\section*{Topological reduction to irreducible cluster integrals}

\paragraph{Conventions.}
Identical classical particles in a volume $V$ interact through a spherical pair potential $u(r)$. The temperature $T$ is fixed throughout and $\beta=1/(k_{\mathrm B}T)$; a $\beta$ with an index denotes a cluster integral. The number density is $\rho$ and the pressure is $P$. The activity is $z=q\,e^{\beta\mu}/\Lambda^3$, with $\mu$ the chemical potential, $\Lambda$ the thermal wavelength and $q$ the internal partition function, taken to be independent of the positions. With the Mayer function $f_{ij}=f(r_{ij})=e^{-\beta u(r_{ij})}-1$, the grand partition function is
\begin{equation}\label{eq:Xi}
\Xi=\sum_{N\ge0}\frac{z^N}{N!}\int_V d^3r_1\cdots d^3r_N\prod_{i<j}(1+f_{ij}).
\end{equation}
Two premises are made: the energy of $N$ particles is bounded below by a constant times $-N$ (stability), and $\int|f|\,d^3r$ is finite. Stability for $N=2$ makes $f$ bounded. Series are treated as formal power series, and the limit $V\to\infty$ is taken term by term.

\paragraph{Graphs.}
A graph consists of labelled points (circles) and bonds, at most one bond per pair. It stands for the product of $f_{ij}$ over its bonds. A $z$-circle is integrated over and carries a factor $z$; a $\rho$-circle is integrated over and carries a factor $\rho$. The root, labelled $0$, is held at the origin and carries the factor $1$. An \emph{articulation circle} of a connected graph is a point whose removal, together with its bonds, disconnects the graph. A connected graph with at least two points and no articulation circle is \emph{doubly connected}, or irreducible. The single bond belongs to this class.

\subsection*{Problem 1. The exponential formula}
Give each nonempty set of $j$ labels a weight $w_j$. Let $W_n$ be the sum, over all partitions of $\{1,\dots,n\}$ into nonempty parts, of the product of the weights of the parts, with $W_0=1$. Show that
\begin{equation}\label{eq:exp}
\sum_{n\ge0}\frac{W_n z^n}{n!}=\exp\Bigl(\sum_{j\ge1}\frac{w_jz^j}{j!}\Bigr).
\end{equation}

\paragraph{Solution.}
Consider partitions with $m_j$ parts of size $j$, so that $\sum_j jm_j=n$. Permuting labels inside a part, or permuting parts of equal size, leaves a partition unchanged. There are therefore $n!/\prod_j[(j!)^{m_j}m_j!]$ of them. The sum over $n$ frees the $m_j$ from their constraint:
\begin{equation}
\sum_{n\ge0}\frac{W_nz^n}{n!}=\prod_{j\ge1}\sum_{m_j\ge0}\frac1{m_j!}\Bigl(\frac{w_jz^j}{j!}\Bigr)^{m_j}.
\end{equation}
Each factor is an exponential, which gives \eqref{eq:exp}.

\subsection*{Problem 2. Pressure and density with $z$-circles}
Define $C_0=1$ and, for $n\ge1$,
\begin{equation}\label{eq:C}
C_n=\int d^3r_1\cdots d^3r_n\sum_{G}\ \prod_{(ij)\in G}f_{ij},
\end{equation}
where $G$ runs over the connected graphs on $\{0,1,\dots,n\}$ and the integrals extend over all space. Express $\beta P$ and $\rho$ through the $C_n$.

\paragraph{Solution.}
Multiplying out the product in \eqref{eq:Xi} yields every graph on $N$ points once. The connected components of a graph partition its labels, and its integral factorises over them. So \eqref{eq:exp} applies, with $w_j$ the integrated sum of the connected graphs on $j$ points, and $\ln\Xi=\sum_jw_jz^j/j!$.

A connected graph contains a spanning tree. Bound the bonds outside this tree by $\sup|f|$ and integrate the tree from its ends inwards: with one point fixed, the integral converges absolutely. By translation invariance the remaining point supplies the volume, so $w_j/V\to C_{j-1}$. From $\beta P=\lim V^{-1}\ln\Xi$ and $\rho=z\,d(\beta P)/dz$,
\begin{equation}\label{eq:zseries}
\beta P=\sum_{j\ge1}\frac{C_{j-1}}{j!}z^j,\qquad
\frac{\rho}{z}=\sum_{n\ge0}\frac{C_n}{n!}z^n.
\end{equation}
Thus $\rho/z$ is the sum of all connected labelled graphs made of the root and $z$-circles, the bare root included, each graph with $n$ $z$-circles weighted by $1/n!$.

\subsection*{Problem 3. Removing the articulation at the root}
For $n\ge1$ let $A_n$ be the part of \eqref{eq:C} that comes from graphs whose root is not an articulation circle. Show that
\begin{equation}\label{eq:log}
\ln\frac{\rho}{z}=\sum_{n\ge1}\frac{A_n}{n!}z^n.
\end{equation}

\paragraph{Solution.}
Delete the root from a connected graph on $\{0,\dots,n\}$. The remaining components partition $\{1,\dots,n\}$. Restore the root and its bonds to each component separately. Each piece is then connected and stays connected without its root, so it is of the kind counted in $A_j$. Conversely, any such pieces on disjoint label sets, joined at the root, form a connected graph.

The pieces share no integration variable, since the root is fixed. Hence $C_n$ is the sum over partitions of products of the $A_j$. Apply \eqref{eq:exp} with $W_n=C_n$ and $w_j=A_j$, use \eqref{eq:zseries}, and take the logarithm.

\subsection*{Problem 4. From $z$-circles to $\rho$-circles}
Define the irreducible cluster integrals
\begin{equation}\label{eq:betak}
\beta_k=\frac1{k!}\int d^3r_1\cdots d^3r_k\sum_{D}\ \prod_{(ij)\in D}f_{ij},
\end{equation}
where $D$ runs over the doubly connected graphs on the $k+1$ points $\{0,1,\dots,k\}$. Show that
\begin{equation}\label{eq:main}
\ln\frac{\rho}{z}=\sum_{k\ge1}\beta_k\rho^k=-\beta\mu_{\mathrm{ex}},
\end{equation}
where $\mu_{\mathrm{ex}}$ is the excess of $\mu$ over its value in the ideal gas of the same $\rho$ and $T$.

\paragraph{Solution.}
\emph{Decomposition.} Take a graph counted in $A_n$. Any bond at the root is doubly connected, so there is a maximal doubly connected subgraph $D$ that contains the root. Call it the core, and let it have $k$ points besides the root.

Suppose a path outside $D$ joined two different points of $D$. Adding it to $D$ would create no articulation circle, which contradicts maximality. Deleting the bonds of $D$ therefore leaves $k+1$ connected components, one for each point of $D$. Call them branches. The branch of the root is the bare root, because otherwise the root would be an articulation circle.

Each of the other $k$ core points separates the rest of its branch from the root. A doubly connected subgraph containing the root thus cannot enter a branch and lies within $D$, so the core is unique. Conversely, any core, with arbitrary connected branches on its $k$ non-root points, gives a graph counted in $A_n$.

\emph{Counting.} Let the branches hold $n_1,\dots,n_k$ further points, listed in increasing order of the labels of their core points. The $n$ labels can be distributed over the core and the branches in $n!/(k!\,n_1!\cdots n_k!)$ ways.

\emph{Integration.} Integrate each branch in coordinates relative to its core point. The sum over its graphs gives $C_{n_i}$, wherever that point lies. The sum over cores then gives $k!\,\beta_k$. Hence
\begin{equation}
\frac{A_n}{n!}=\sum_{k=1}^{n}\beta_k\sum_{n_1+\dots+n_k=n-k}\ \prod_{i=1}^k\frac{C_{n_i}}{n_i!},\qquad n_i\ge0.
\end{equation}
Multiply by $z^n=z^k\prod_iz^{n_i}$ and sum over $n$. The branch sums become independent, and by \eqref{eq:log} and \eqref{eq:zseries}
\begin{equation}
\ln\frac{\rho}{z}=\sum_{k\ge1}\beta_k\Bigl(z\sum_{m\ge0}\frac{C_m}{m!}z^m\Bigr)^k=\sum_{k\ge1}\beta_k\rho^k.
\end{equation}
A $z$-circle together with all its possible branches has become one $\rho$-circle, and no articulation circle is left.

For $f=0$, \eqref{eq:zseries} gives $z=\rho$, so the ideal gas has $\beta\mu_{\mathrm{id}}=\ln(\rho\Lambda^3/q)$. Subtracting this from $\beta\mu=\ln(z\Lambda^3/q)$ gives $\beta\mu_{\mathrm{ex}}=\ln(z/\rho)$, which completes \eqref{eq:main}.

\subsection*{Problem 5. The reduction through four points}
Write out $\beta_1$, $\beta_2$ and $\beta_3$. Verify \eqref{eq:main} through order $z^3$ by listing the connected graphs.

\paragraph{Solution.}
The doubly connected graphs are the bond on two points and the triangle on three. On four points there are 3 rings, 6 rings with one diagonal, and the complete graph:
\begin{align}
\beta_1&=\int d^3r_1\,f_{01},\qquad
\beta_2=\frac12\int d^3r_1\,d^3r_2\,f_{01}f_{12}f_{20},\label{eq:b12}\\
\beta_3&=\frac16\int d^3r_1\,d^3r_2\,d^3r_3\,f_{01}f_{12}f_{23}f_{30}\,(3+6f_{02}+f_{02}f_{13}).
\end{align}
A graph with articulation circles factorises at them; a bond on no ring gives $\beta_1$ and a triangle gives $2\beta_2$. The connected graphs on three points are 3 chains and the triangle. On four points they are 16 trees (12 chains and 4 stars), 12 triangles with a tail, and the 10 doubly connected graphs. Therefore
\begin{equation}
C_1=\beta_1,\qquad C_2=3\beta_1^2+2\beta_2,\qquad C_3=16\beta_1^3+24\beta_1\beta_2+6\beta_3.
\end{equation}
Insert these in \eqref{eq:zseries} and expand the logarithm:
\begin{equation}\label{eq:check}
\ln\frac{\rho}{z}=\beta_1z+(\beta_1^2+\beta_2)z^2+\bigl(\tfrac32\beta_1^3+3\beta_1\beta_2+\beta_3\bigr)z^3+O(z^4).
\end{equation}
To the same order, $\rho=z+\beta_1z^2+(\tfrac32\beta_1^2+\beta_2)z^3$, $\rho^2=z^2+2\beta_1z^3$ and $\rho^3=z^3$. The combination $\beta_1\rho+\beta_2\rho^2+\beta_3\rho^3$ reproduces \eqref{eq:check}. All products of cluster integrals are absorbed into the powers of $\rho$.

\subsection*{Problem 6. Virial coefficients and fugacity coefficient}
(a) Find the coefficients $B_{k+1}$ of the compressibility factor $Z=\beta P/\rho=1+\sum_{k\ge1}B_{k+1}\rho^k$.

(b) The fugacity $P_{\mathrm f}$ is the pressure of the ideal gas with the same $\mu$ and $T$. Express the fugacity coefficient $\varphi=P_{\mathrm f}/P$ through the $\beta_k$, and relate it to the isotherm $Z(P)$.

\paragraph{Solution.}
(a) By Problem 2, $d(\beta P)=\rho\,d\ln z$. By \eqref{eq:main}, $\ln z=\ln\rho-\sum_k\beta_k\rho^k$. Thus
\begin{equation}
\frac{d(\beta P)}{d\rho}=1-\sum_{k\ge1}k\beta_k\rho^k.
\end{equation}
Integrate from $\rho=0$, where $P=0$, and divide by $\rho$:
\begin{equation}\label{eq:virial}
Z=1-\sum_{k\ge1}\frac{k}{k+1}\beta_k\rho^k,\qquad
B_{k+1}=-\frac{k}{k+1}\beta_k.
\end{equation}
In particular $B_2=-\beta_1/2$ and $B_3=-2\beta_2/3$.

(b) The ideal gas of activity $z$ has the pressure $zk_{\mathrm B}T$. So $P_{\mathrm f}=zk_{\mathrm B}T$ and $\varphi=z/(\rho Z)$, that is,
\begin{equation}\label{eq:phi}
\ln\varphi=\beta\mu_{\mathrm{ex}}-\ln Z=-\sum_{k\ge1}\beta_k\rho^k-\ln Z.
\end{equation}
The term $-\ln Z$ converts the ideal reference at equal density into one at equal pressure. Neither $\Lambda$ nor $q$ appears.

Since $d\ln z=Z\,d\ln P$, we have $d\ln\varphi=(Z-1)\,d\ln P$. With $\varphi\to1$ as $P\to0$,
\begin{equation}\label{eq:int}
\ln\varphi=\int_0^P\frac{Z(P')-1}{P'}\,dP'.
\end{equation}
These steps hold for any values of the $\beta_k$. Equations \eqref{eq:phi} and \eqref{eq:int} therefore still agree when the sums in \eqref{eq:virial} and \eqref{eq:phi} are cut at the same $k$.

\subsection*{Problem 7. The square well}
Let $u=\infty$ for $r<\sigma$, $u=-\varepsilon$ for $\sigma\le r<\lambda\sigma$, and $u=0$ beyond, with $\varepsilon>0$ and $1<\lambda\le2$. Calculate $\beta_1$ and $\beta_2$.

\paragraph{Solution.}
The hard core limits the number of neighbours within a well, so the potential is stable. Its Mayer function is bounded and of finite range, so both premises hold. Put $\Delta=e^{\beta\varepsilon}-1$, and let $\theta_a(r)$ equal $1$ for $r<a$ and $0$ otherwise. Then
\begin{equation}\label{eq:f}
f=-(1+\Delta)\,\theta_\sigma+\Delta\,\theta_{\lambda\sigma},
\end{equation}
and \eqref{eq:b12} gives
\begin{equation}\label{eq:sw1}
\beta_1=\frac{4\pi}{3}\sigma^3\bigl[(\lambda^3-1)\Delta-1\bigr].
\end{equation}
Inserting \eqref{eq:f} in the triangle produces eight terms, each with at least two bonds of equal radius. Any vertex may serve as the root, so it suffices to know the triangle $J(a,d)$ with two bonds $\theta_a$ and one bond $\theta_d$.

Integrating over the point shared by the two bonds $\theta_a$ gives the overlap volume of two spheres of radius $a$ whose centres are a distance $r$ apart. This volume consists of two equal caps:
\begin{equation}
v_a(r)=2\pi\int_{r/2}^{a}(a^2-s^2)\,ds=\frac{4\pi}{3}a^3-\pi a^2r+\frac{\pi}{12}r^3,\qquad r\le2a.
\end{equation}
For $d\le2a$ it follows that
\begin{equation}
J(a,d)=\int_0^d4\pi r^2v_a(r)\,dr=\frac{\pi^2}{18}\bigl(32a^3d^3-18a^2d^4+d^6\bigr).
\end{equation}
The condition $\lambda\le2$ ensures $d\le2a$ in all eight terms. Collecting them,
\begin{equation}\label{eq:sw2}
\begin{split}
\beta_2=\tfrac12\bigl[&-(1+\Delta)^3J(\sigma,\sigma)+3(1+\Delta)^2\Delta\,J(\sigma,\lambda\sigma)\\
&-3(1+\Delta)\Delta^2J(\lambda\sigma,\sigma)+\Delta^3J(\lambda\sigma,\lambda\sigma)\bigr].
\end{split}
\end{equation}

\subsection*{Problem 8. Fugacity coefficient of a model of methane}
Methane is held as a process gas at $T=300$~K and $P=50$~bar. Model it as a square-well fluid with the assumed parameters $\sigma=0.34$~nm, $\lambda=1.6$ and $\varepsilon/k_{\mathrm B}=140$~K. Assume a single gas phase, described by the sums \eqref{eq:virial} and \eqref{eq:phi} cut after $k=K$. Find $\varphi$ for $K=1$ and for $K=2$.

\paragraph{Solution.}
Here $\Delta=0.595$. Equations \eqref{eq:sw1}, \eqref{eq:sw2} and \eqref{eq:virial} give
\begin{align}
\beta_1&=3.52\,\sigma^3, & B_2&=-1.76\,\sigma^3,\\
\beta_2&=-4.88\,\sigma^6, & B_3&=3.25\,\sigma^6.
\end{align}
The pressure fixes $\beta P=1.21$~nm$^{-3}$, or $\beta P\sigma^3=0.0474$. The density must be found from the equation of state.

For $K=1$, $\beta P=\rho+B_2\rho^2$. The root that tends to $\beta P$ at low pressure is
\begin{equation}
\rho=\frac{2\beta P}{1+\sqrt{1+4B_2\beta P}},
\end{equation}
and it is real because $1+4B_2\beta P=0.666$ is positive.

For $K=2$,
\begin{equation}
\beta P=\rho+B_2\rho^2+B_3\rho^3.
\end{equation}
The slope $1+2B_2\rho+3B_3\rho^2$ has no real zero, since $B_3>0$ and $B_2^2/(3B_3)=0.318$ is below $1$. The pressure thus rises monotonically with $\rho$ and the root is unique. Numerical solution gives $\rho\sigma^3=0.0517$.

Inserting each density in \eqref{eq:main}, \eqref{eq:virial} and \eqref{eq:phi} gives:
\begin{center}
\begin{tabular}{cccccc}
\hline
$K$ & $\rho$ (nm$^{-3}$) & $Z$ & $\beta\mu_{\mathrm{ex}}$ & $\ln\varphi$ & $\varphi$\\
\hline
1 & $1.330$ & $0.9079$ & $-0.1841$ & $-0.0875$ & $0.916$\\
2 & $1.316$ & $0.9176$ & $-0.1691$ & $-0.0831$ & $0.920$\\
\hline
\end{tabular}
\end{center}
For $K=2$ the bond contributes $-\beta_1\rho=-0.1822$ to $\ln\varphi$, the triangle contributes $-\beta_2\rho^2=0.0131$, and the change of reference contributes $-\ln Z=0.0860$. The bond term is negative because the well outweighs the core in \eqref{eq:sw1}, $(\lambda^3-1)\Delta>1$. Its magnitude exceeds the sum of the two positive terms, so the fugacity lies below the pressure. With bond and triangle retained, the model gas at $300$~K and $50$~bar has
\begin{equation}
\varphi=0.920,\qquad P_{\mathrm f}=\varphi P=46.0\ \mathrm{bar}.
\end{equation}

The two truncations agree at low pressure and separate as the gas is compressed, as the plot of $\varphi$ against $P$ shows for the same square well at $T=300$ K. Both curves fall below the ideal-gas value $1$, and at 50 bar the triangle raises $\varphi$ by only 0.004. The gap widens towards 150 bar, where $1+4B_2\beta P$ vanishes and beyond which the equation of state for $K=1$ has no real root.

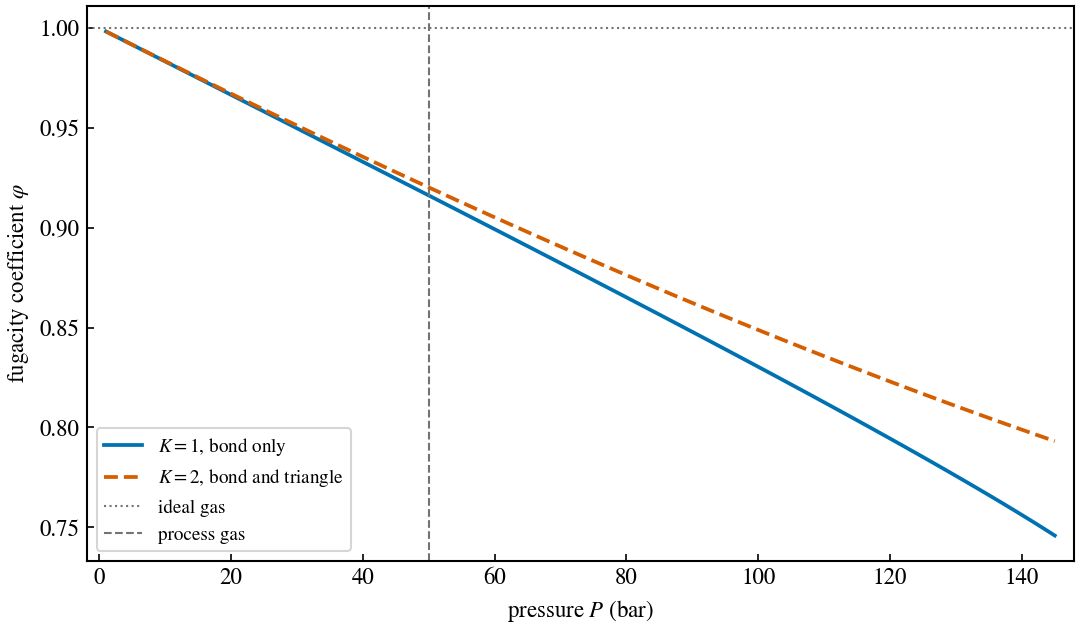

